**Prediction: raise the faster electron from $k=2.2\,k_F$ to $3\,k_F$ and leave the gas unchanged.** Every point on the present plasmon curve in (b) should fall by 27%, yet the total plasmon emission rate should grow by about half.

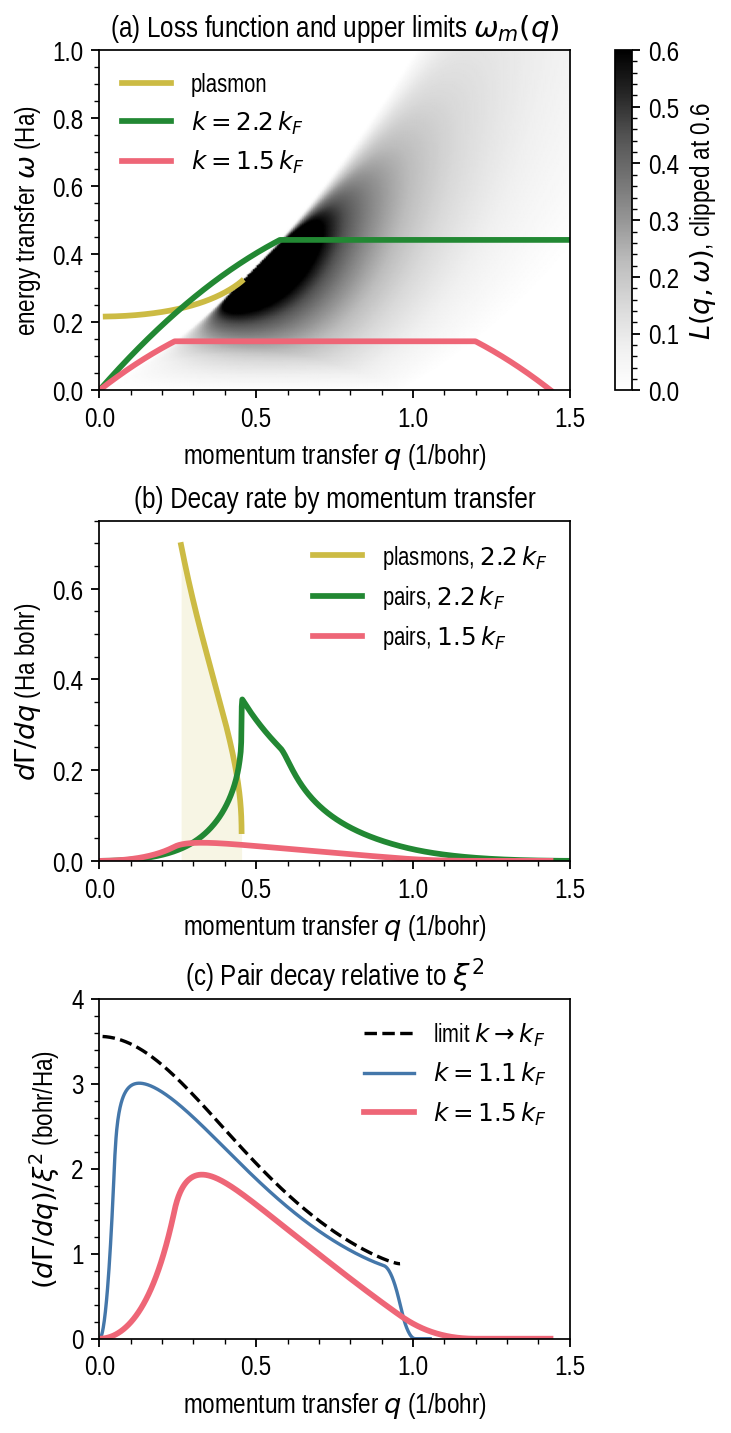

The medium is a uniform electron gas with $k_F=0.48$ bohr$^{-1}$, treated in the random-phase approximation. The rates $\Gamma$ are golden-rule rates, without exchange or a crystal lattice.

Start in (a), where the green limit crosses the yellow plasmon line. That crossing sets the left edge of the shaded area in (b). For $3\,k_F$, the rising part of the limit becomes $1.44q-q^2/2$. Sketch it in: it meets the plasmon line near $q=0.17$ bohr$^{-1}$, opening a new strip of allowed transfers.

**Where emission was already allowed,** only the prefactor $1/k$ changes. The yellow curve keeps its shape, multiplied by $2.2/3=0.73$. Its shaded area, now 0.081 Ha, shrinks to 0.059 Ha.

**In the new strip,** the long-wave form $d\Gamma/dq\approx\omega_p/(kq)$ applies, with $\omega_p=0.217$ Ha, the start of the plasmon line. The strip adds

$$\frac{0.217}{1.44}\ln\frac{0.26}{0.17}\approx0.064\ \text{Ha}.$$

This is slightly high: test the same form at the left end of the drawn yellow curve, and it overshoots by about a tenth. Take 0.06 Ha. The plasmon total is then about 0.12 Ha, half of it from transfers that are forbidden today.

**Pairs** respond differently on the two sides of the green curve's shoulder in (b), which lies below the corner of the green limit in (a). To its left, the whole pair continuum is already accessible, so the curve and its sharp peak also drop by 27%. To its right, the raised limit admits the grey region above the present plateau. The shoulder should move out to $q=k-k_F=0.96$ bohr$^{-1}$, and the curve near $q=0.75$ should rise. Below $q=0.17$, pairs remain negligible.